\section{Polarisability of every level of the infinite square well}

\subsection{Premises and conventions}

A particle of mass $m$ moves nonrelativistically on the interval $0<x<L$ between impenetrable walls, so that its wave function vanishes at $x=0$ and $x=L$. A static, uniform field $F$ couples to it with strength $q$ and exerts the force $f=qF$, counted positive towards increasing $x$. For a charged particle $q$ is the charge and $F$ the electric field. For a particle under gravity $q$ is the mass and $F$ the component of the gravitational acceleration along the box. We put the zero of the potential energy at the centre of the box:
\begin{equation}
H=-\frac{\hbar^2}{2m}\frac{d^2}{dx^2}-qF\left(x-\frac{L}{2}\right).
\label{eq:H}
\end{equation}
Another choice of this zero adds the same constant to all levels and leaves the eigenfunctions unchanged.

The levels $E_n(F)$ are numbered $n=1,2,\dots$ in ascending order. The dipole moment of level $n$ is measured from the centre, and the polarisability is its derivative at zero field:
\begin{equation}
p_n=q\left\langle x-\frac{L}{2}\right\rangle_n,
\qquad
\alpha_n=\left.\frac{dp_n}{dF}\right|_{F=0}.
\label{eq:def}
\end{equation}
The levels of a one-dimensional box are nondegenerate, so the Hellmann--Feynman theorem applies to each of them and gives $dE_n/dF=-p_n$. The term of order $F^2$ in $E_n(F)$ is therefore
\begin{equation}
E_n^{(2)}=-\tfrac12\,\alpha_nF^2 ,
\label{eq:HF}
\end{equation}
and finding $\alpha_n$ amounts to finding the second-order shift.

To remove the dimensions we define
\begin{equation}
\xi=\frac{x}{L},\qquad u=\xi-\frac12,\qquad
\mathcal{E}=\frac{\hbar^2}{2mL^2},\qquad
\lambda=\frac{fL}{\mathcal{E}}=\frac{2mqFL^3}{\hbar^2}.
\label{eq:scale}
\end{equation}
The parameter $\lambda$ is the drop of the potential energy across the box in units of $\mathcal{E}$. With $E_n=\mathcal{E}e_n$ the Schr\"odinger equation becomes
\begin{equation}
(\mathcal{H}_0-\lambda u)\,\psi_n=e_n\psi_n,\qquad
\mathcal{H}_0=-\frac{d^2}{d\xi^2},\qquad \psi_n(0)=\psi_n(1)=0 .
\label{eq:scaled}
\end{equation}
Scalar products are integrals over $0<\xi<1$. At $\lambda=0$ the normalised eigenfunctions, which form a complete set, and their eigenvalues are
\begin{equation}
\varphi_n=\sqrt2\,\sin k\xi,\qquad e_n^{(0)}=k^2,\qquad k=n\pi .
\label{eq:zero}
\end{equation}

\subsection{The expansion and its range}

The distance from $e_n^{(0)}$ to the nearest other unperturbed eigenvalue is
\begin{equation}
d_1=3\pi^2,\qquad d_n=(2n-1)\pi^2\quad(n\ge2).
\label{eq:gap}
\end{equation}
Since $|u|\le\frac12$, the perturbation is a bounded operator of norm $|\lambda|/2$. We use the Rellich--Kato theorem for a simple, isolated eigenvalue of a self-adjoint operator: as long as the norm of the perturbation is less than half the isolation distance, the circle of radius $d_n/2$ about $e_n^{(0)}$ encloses a single eigenvalue, and this eigenvalue is analytic in the complex variable $\lambda$. The power series of $e_n(\lambda)$ thus converges for $|\lambda|<d_n$.

The reflection $\xi\to1-\xi$ preserves $\mathcal{H}_0$ and the boundary conditions and reverses the sign of $u$. It turns the problem with $\lambda$ into the problem with $-\lambda$, so that $e_n(-\lambda)=e_n(\lambda)$. All odd orders vanish, the first included:
\begin{equation}
e_n(\lambda)=k^2+\lambda^2e_n^{(2)}+\lambda^4e_n^{(4)}+\cdots .
\label{eq:series}
\end{equation}

The theorem also limits the remainder. In the disc $|\lambda|<d_n$ we have $|e_n(\lambda)-k^2|<d_n/2$, and Cauchy's inequality bounds the coefficient of $\lambda^r$ by $(d_n/2)\,d_n^{-r}$. Summing these bounds over $r=4,6,\dots$ as a geometric series and restoring the energy unit gives
\begin{equation}
\left|E_n-E_n^{(0)}-E_n^{(2)}\right|\le\Delta_n
=\frac{\mathcal{E}d_n}{2}\,\frac{\rho_n^4}{1-\rho_n^2},
\qquad \rho_n=\frac{|\lambda|}{d_n}<1 ,
\label{eq:bound}
\end{equation}
where $E_n^{(0)}=\mathcal{E}k^2$ and $E_n^{(2)}=\mathcal{E}\lambda^2e_n^{(2)}$. We call the field weak for level $n$ when $\rho_n<1$ and $\Delta_n$ is small compared with $|E_n^{(2)}|$.

\subsection{The first-order wave function}

The method of Dalgarno and Lewis obtains the second-order energy by solving the differential equation for the first-order wave function. We write
\begin{equation}
\psi_n=\varphi_n+\lambda\chi_n+\lambda^2\omega_n+\cdots
\end{equation}
and fix the normalisation by $\langle\varphi_n|\psi_n\rangle=1$. Each correction is then orthogonal to $\varphi_n$, and each vanishes at both walls. Inserting this series and \eqref{eq:series} into \eqref{eq:scaled} and collecting the terms in $\lambda$ and $\lambda^2$, we find
\begin{align}
(\mathcal{H}_0-k^2)\,\chi_n&=u\,\varphi_n, \label{eq:first}\\
(\mathcal{H}_0-k^2)\,\omega_n&=u\,\chi_n+e_n^{(2)}\varphi_n. \label{eq:second}
\end{align}
Take the scalar product of \eqref{eq:second} with $\varphi_n$. Two integrations by parts move $\mathcal{H}_0$ onto $\varphi_n$, without boundary terms because both functions vanish at the walls. The left side is therefore zero, and
\begin{equation}
e_n^{(2)}=-\langle\varphi_n|u|\chi_n\rangle .
\label{eq:e2}
\end{equation}

With primes denoting derivatives with respect to $\xi$, equation \eqref{eq:first} reads $\chi_n''+k^2\chi_n=-\sqrt2\,u\sin k\xi$. Its right side is a polynomial times a solution of the homogeneous equation, so we try
\begin{equation}
\chi_n=\sqrt2\,\bigl[A(\xi)\sin k\xi+B(\xi)\cos k\xi\bigr]
\end{equation}
with polynomials $A$ and $B$. The terms without derivatives of $A$ and $B$ cancel, and the equation is satisfied if the coefficients of the sine and the cosine match separately:
\begin{equation}
A''-2kB'=-u,\qquad B''+2kA'=0 .
\label{eq:AB}
\end{equation}
Choose $A$ linear. The first equation then gives $B'=u/(2k)$, so that $B''=1/(2k)$, and the second gives $A'=-1/(4k^2)$, a constant, as the choice requires.

Two constants of integration remain. At the walls the sine vanishes and the cosine does not, so $B$ must vanish at $u=\pm\frac12$. Because $B$ is even in $u$, one constant meets both conditions, and $B=(u^2-\frac14)/(4k)$. The constant in $A$ adds a multiple of $\varphi_n$ to $\chi_n$. Setting it to zero, with $A=-u/(4k^2)$, we obtain
\begin{equation}
\chi_n=\sqrt2\left[-\frac{u}{4k^2}\sin k\xi+\frac{u^2-\frac14}{4k}\cos k\xi\right].
\label{eq:chi}
\end{equation}
To verify the orthogonality, form the product
\begin{equation}
\varphi_n\chi_n=-\frac{u}{4k^2}\,(1-\cos2k\xi)+\frac{u^2-\frac14}{4k}\,\sin2k\xi .
\label{eq:product}
\end{equation}
Since $2k$ is a multiple of $2\pi$, the function $\cos2k\xi$ is even under $\xi\to1-\xi$, while $\sin2k\xi$ and $u$ are odd. Both terms of \eqref{eq:product} are odd and integrate to zero. Any two solutions of \eqref{eq:first} that vanish at the walls differ by a multiple of $\varphi_n$, so \eqref{eq:chi} is the unique solution orthogonal to $\varphi_n$.

\subsection{The second-order shift}

Substituting \eqref{eq:product} into \eqref{eq:e2} leaves two elementary integrals:
\begin{equation}
e_n^{(2)}=\frac{I_1}{4k^2}-\frac{I_2}{4k},\qquad
I_1=\int_0^1u^2(1-\cos2k\xi)\,d\xi,\qquad
I_2=\int_0^1P\sin2k\xi\,d\xi ,
\label{eq:I12}
\end{equation}
where $P=u^3-u/4$. We integrate by parts, using $\sin2k\xi=0$ and $\cos2k\xi=1$ at both walls, and the fact that $\cos2k\xi$ integrates to zero over the box. In $I_1$ the term $u^2$ contributes $\frac1{12}$, and two integrations by parts of the other term give
\begin{equation}
I_1=\frac1{12}-\left[\frac{u^2\sin2k\xi}{2k}+\frac{2u\cos2k\xi}{4k^2}\right]_0^1
=\frac1{12}-\frac1{2k^2}.
\label{eq:I1}
\end{equation}
In $I_2$ the polynomial $P$ vanishes at both walls, $P''=6u$, and $P'''$ is constant. Three integrations by parts give
\begin{equation}
I_2=\left[-\frac{P\cos2k\xi}{2k}+\frac{P'\sin2k\xi}{4k^2}+\frac{P''\cos2k\xi}{8k^3}\right]_0^1
=\frac{3}{4k^3}.
\label{eq:I2}
\end{equation}
Together these yield
\begin{equation}
e_n^{(2)}=\frac1{48k^2}-\frac1{8k^4}-\frac3{16k^4}=\frac{k^2-15}{48k^4}.
\label{eq:e2result}
\end{equation}
By \eqref{eq:scale}, $\mathcal{E}\lambda^2=2mq^2F^2L^4/\hbar^2$. Multiplying by this factor and setting $k=n\pi$, we arrive at the shift of every level,
\begin{equation}
\boxed{\;E_n^{(2)}=\frac{mq^2F^2L^4}{24\pi^2n^2\hbar^2}\left(1-\frac{15}{n^2\pi^2}\right),\;}
\label{eq:shift}
\end{equation}
and, through \eqref{eq:HF}, at its polarisability,
\begin{equation}
\boxed{\;\alpha_n=\frac{mq^2L^4}{12\hbar^2}\,\frac{15-n^2\pi^2}{n^4\pi^4}.\;}
\label{eq:alpha}
\end{equation}
By \eqref{eq:def} the mean position moves away from the centre, to first order in the force, by
\begin{equation}
\delta x_n=\frac{\alpha_nF}{q}=\frac{mfL^4}{12\hbar^2}\,\frac{15-n^2\pi^2}{n^4\pi^4}.
\label{eq:dx}
\end{equation}

\subsection{The same result from the dipole elements}

Expanding $\chi_n$ in the unperturbed eigenfunctions resolves the shift into contributions from the other levels. The scalar product of \eqref{eq:first} with $\varphi_j$, $j\ne n$, gives $\pi^2(j^2-n^2)\langle\varphi_j|\chi_n\rangle=u_{jn}$, where $u_{jn}=\langle\varphi_j|u|\varphi_n\rangle$. Equation \eqref{eq:e2} becomes
\begin{equation}
e_n^{(2)}=-\sum_{j\ne n}\frac{u_{jn}^2}{\pi^2(j^2-n^2)} .
\label{eq:sos}
\end{equation}
For $j\neq n$ the constant in $u=\xi-\frac12$ drops out of $u_{jn}$ by orthogonality. We write $\varphi_j\varphi_n=\cos(j-n)\pi\xi-\cos(j+n)\pi\xi$ and use $\int_0^1\xi\cos r\pi\xi\,d\xi=[(-1)^r-1]/(r\pi)^2$ for a nonzero integer $r$. The element vanishes for even $j+n$, and for odd $j+n$ it is
\begin{equation}
u_{jn}=-\frac{2}{\pi^2}\left[\frac1{(j-n)^2}-\frac1{(j+n)^2}\right]
=-\frac{8jn}{\pi^2(j^2-n^2)^2}.
\label{eq:dipole}
\end{equation}
Hence
\begin{equation}
e_n^{(2)}=-\frac{64n^2}{\pi^6}\,S_n,\qquad
S_n=\sum_{\substack{j\ge1\\ j+n\ \mathrm{odd}}}G(j),\qquad
G(z)=\frac{z^2}{(z^2-n^2)^5}.
\label{eq:S}
\end{equation}

The residue theorem evaluates the sum. The function $T(z)=-\frac{\pi}{2}\tan\frac{\pi}{2}(z-n)$ has simple poles of residue $1$ at the integers $j$ with $j+n$ odd. It is uniformly bounded on the squares with corners $\pm N\pm iN$, where $N$ is a positive integer and $N-n$ is even. Since $G$ falls off as $|z|^{-8}$, the integral of $GT$ around these squares tends to zero as $N\to\infty$, and the residues of $GT$ sum to zero.

The poles of $T$ contribute $2S_n$, because $G$ is even and $G(0)=0$. The remaining poles lie at $z=\pm n$, and their residues are equal because $GT$ is odd. With $z=n+w$ we therefore have
\begin{equation}
S_n=\operatorname*{Res}_{w=0}\left[\frac{1}{w^5}\,\frac{(n+w)^2}{(2n+w)^5}\,\frac{\pi}{2}\tan\frac{\pi w}{2}\right].
\label{eq:res}
\end{equation}
The residue is the coefficient of $w^4$ in the product of the two series
\begin{align}
\frac{(n+w)^2}{(2n+w)^5}&=\frac1{32n^3}\left(1-\frac{w}{2n}-\frac{w^2}{4n^2}+\frac{5w^3}{8n^3}+\cdots\right),\\
\frac{\pi}{2}\tan\frac{\pi w}{2}&=\frac{\pi^2w}{4}+\frac{\pi^4w^3}{48}+\cdots ,
\end{align}
which gives
\begin{equation}
S_n=\frac1{32n^3}\left(\frac{5\pi^2}{32n^3}-\frac{\pi^4}{96n}\right)
=\frac{\pi^2\,(15-n^2\pi^2)}{3072\,n^6}.
\end{equation}
Inserted into \eqref{eq:S}, this reproduces \eqref{eq:e2result}.

\subsection{Sign of the shift and large quantum numbers}

Because $\pi^2<15<4\pi^2$, the bracket in \eqref{eq:shift} is negative for $n=1$ and positive for all $n\ge2$. For the two lowest levels,
\begin{equation}
E_1^{(2)}=-0.00219\;\frac{mq^2F^2L^4}{\hbar^2},\qquad
E_2^{(2)}=6.54 \times 10^{-4}\;\frac{mq^2F^2L^4}{\hbar^2}.
\end{equation}
In \eqref{eq:sos} each coupled level above $n$ lowers the energy and each coupled level below $n$ raises it. The ground state has no level below it, so it moves down, and its mean position follows the force. In every excited state the contributions from below prevail: the level moves up, the polarisability is negative, and the mean position moves against the force.

The sums $\sum n^{-2}=\pi^2/6$ and $\sum n^{-4}=\pi^4/90$ applied to \eqref{eq:alpha} give
\begin{equation}
\sum_{n=1}^\infty\alpha_n=\frac{mq^2L^4}{12\hbar^2}\left(\frac{15}{90}-\frac16\right)=0 .
\end{equation}
The negative polarisabilities of all the excited levels thus add up to $-\alpha_1$, and the ground state has the polarisability of largest magnitude.

The negative sign persists in the classical limit. In terms of $E_n^{(0)}=\hbar^2k^2/(2mL^2)$, equation \eqref{eq:dx} reads
\begin{equation}
\delta x_n=-\frac{fL^2}{24E_n^{(0)}}\left(1-\frac{15}{n^2\pi^2}\right).
\label{eq:dxE}
\end{equation}
A classical particle of energy $E>|f|L/2$ bounces between the walls, and its time-averaged density at $y=x-L/2$ is inversely proportional to its speed, hence proportional to $(E+fy)^{-1/2}$. To first order in $f$ the normalised density is $[1-fy/(2E)]/L$, with mean
\begin{equation}
\langle y\rangle=-\frac{f}{2EL}\int_{-L/2}^{L/2}y^2\,dy=-\frac{fL^2}{24E}.
\end{equation}
This is the leading term of \eqref{eq:dxE} at large $n$. The particle moves more slowly where its potential energy is higher and spends more time on that side of the box.

How quickly do the levels approach this classical behaviour? The figure shows $\alpha_n$ from \eqref{eq:alpha} in units of $mq^2L^4/\hbar^2$, with the points joined by the same formula at continuous $n$ to guide the eye, and the classical value $-q^2L^2/(24E)$ at $E=E_n^{(0)}$. Only the ground state has the opposite sign to the classical value; the excited levels fall short of it in magnitude by the fraction $15/(n^2\pi^2)$, which is 38\% for $n=2$ and 2.4\% for $n=8$.

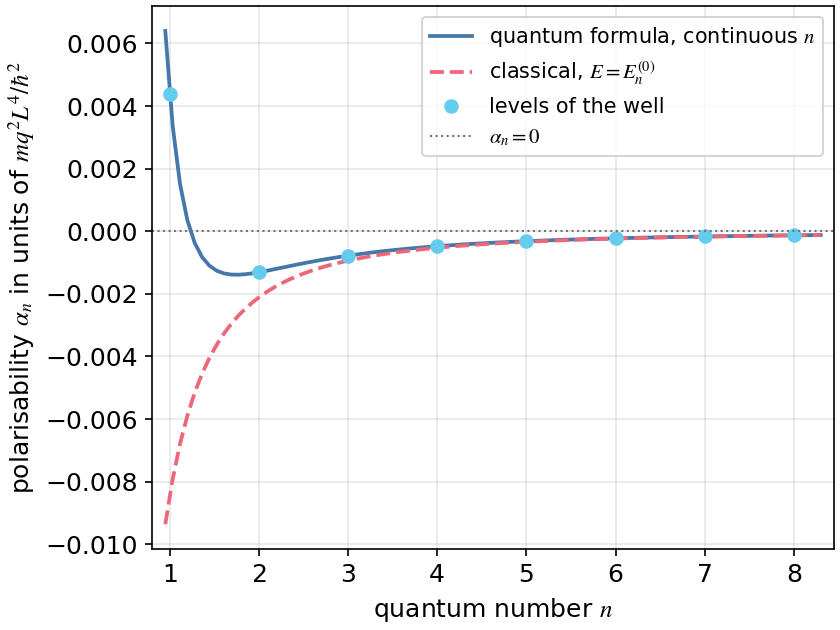

\subsection{A rubidium atom in a tilted box trap}

Take a single $^{87}$Rb atom of mass $m=86.909$ amu in a model trap, assumed to be a rectangular box with impenetrable walls and no potential inside other than that of gravity. One axis has length $L=2\ \mu\mathrm{m}$ and is tilted from the horizontal by $\theta=0.003$ rad. The gravitational acceleration is $g=9.81\ \mathrm{m/s^2}$. With $x$ pointing downhill along this axis,
\begin{equation}
q=m,\qquad F=g\sin\theta,\qquad f=mg\sin\theta .
\end{equation}
The gravitational potential is a sum of terms linear in the three box coordinates, so the motion separates. The motion along $x$ obeys \eqref{eq:H}, and the transverse motion adds an energy that does not depend on $n$.

We quote energies as frequencies by dividing by $h=2\pi\hbar$. The energy unit is $\mathcal{E}/h=14.5$ Hz and the potential drop across the box is $fL/h=12.8$ Hz, so that $\lambda=0.882$. The largest of the ratios $\rho_n$ is $\rho_1=\rho_2=0.0298$, and the series \eqref{eq:series} converges for every level. Equations \eqref{eq:shift}, \eqref{eq:bound} and \eqref{eq:dx} give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$n$ & $E_n^{(0)}/h$ (Hz) & $E_n^{(2)}/h$ (mHz) & $\Delta_n/h$ (mHz) & $\delta x_n$ (nm)\\
\hline
1 & $143.5$ & $-12.4$ & $0.17$ & $3.87$\\
2 & $573.9$ & $3.70$ & $0.17$ & $-1.15$\\
3 & $1291$ & $2.20$ & $0.037$ & $-0.688$\\
4 & $2296$ & $1.35$ & $0.013$ & $-0.421$\\
\hline
\end{tabular}
\end{center}

In each row $\Delta_n$ is less than a tenth of $|E_n^{(2)}|$, so the higher orders cannot change the sign of the shift. To first order in the tilt, the mean position of the atom moves downhill by $3.87$ nm in the ground state and uphill by $1.15$ nm in the first excited state. These two levels shift in opposite directions. For a fixed transverse state, the tilt raises the frequency of the transition between them, $430$ Hz in the level trap, by $(E_2^{(2)}-E_1^{(2)})/h=16.1$ mHz, with a remainder bounded by $(\Delta_1+\Delta_2)/h=0.34$ mHz.